# Critical thickness as a balance of two forces

A crystalline film grown on a substrate with a different lattice spacing is strained to fit. A dislocation crossing the film can relieve that strain: its threading arm glides sideways and leaves a misfit line along the interface. Whether it does so depends on the film thickness $h$.

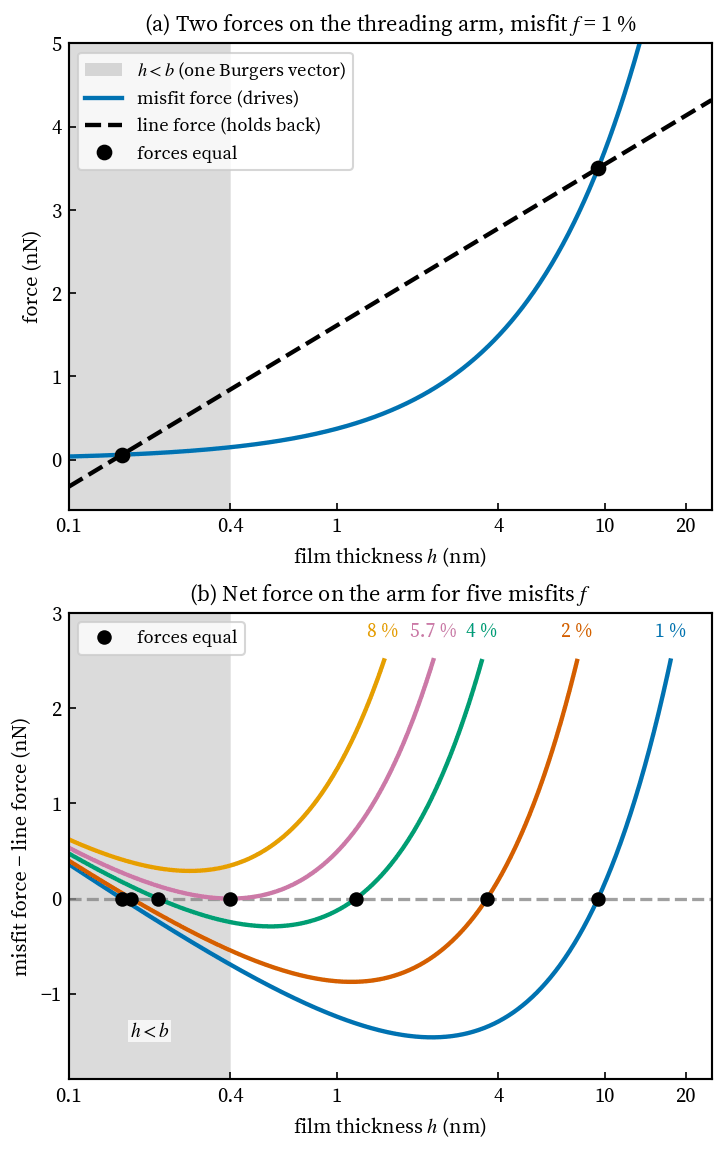

**The drive.** In panel (a), the blue curve is the force with which the misfit stress pushes the arm. It is proportional to $h$, and bends upward only because the thickness axis is logarithmic.

**The resistance.** Every nanometre of glide adds a nanometre of misfit line, whose energy per length acts as a force holding the arm back. The elastic field of the line reaches roughly as far as the free surface, so this energy grows as $\ln h$: the dashed straight line. Doubling $h$ doubles the drive, but adds only about 0.6 nN to the resistance.

**The threshold.** Find the right-hand dot in (a) and read the thickness below it. This is the critical thickness $h_c$. At half that thickness the drive has dropped from 3.5 to about 1.75 nN, while the resistance is still 2.9 nN, so the arm is drawn back. Beyond the dot, the misfit line can grow. The left-hand dot also marks equal forces, but there the film is thinner than one Burgers vector $b$, the slip step of the dislocation, and an elastic line energy has no meaning.

**The role of misfit.** Panel (b) plots drive minus resistance for several misfits $f$. Compare the curves for 4 %, 2 % and 1 %. Their minima are evenly spaced, and each halving of $f$ doubles the thickness at the minimum. There the two forces grow equally fast with $h$: the drive at a rate proportional to $f$, the resistance at a rate proportional to $1/h$. Hence $h_{\min}\propto 1/f$.

Now use that spacing as a ruler for the right-hand dots. They take longer steps: from 4 % to 2 %, $h_c$ roughly triples. A line of fixed energy would give a factor of two. The excess arises because a thicker film also makes the misfit line more expensive.

**The end of the concept.** As $f$ rises, the two dots on each curve approach each other. On the pink curve they merge, exactly at the edge of the grey band; the 8 % curve has none. This does not mean that an 8 % film relaxes at any thickness. The balance has moved to atomic dimensions, where its logarithm fails, and it becomes unreliable before the dots meet. Even the misfit at which they merge depends on a convention for the energy of the dislocation core.

The curves use the Matthews–Blakeslee balance for a single dislocation in an isotropic model crystal, without lattice friction. Friction would push the onset of glide to thicker films.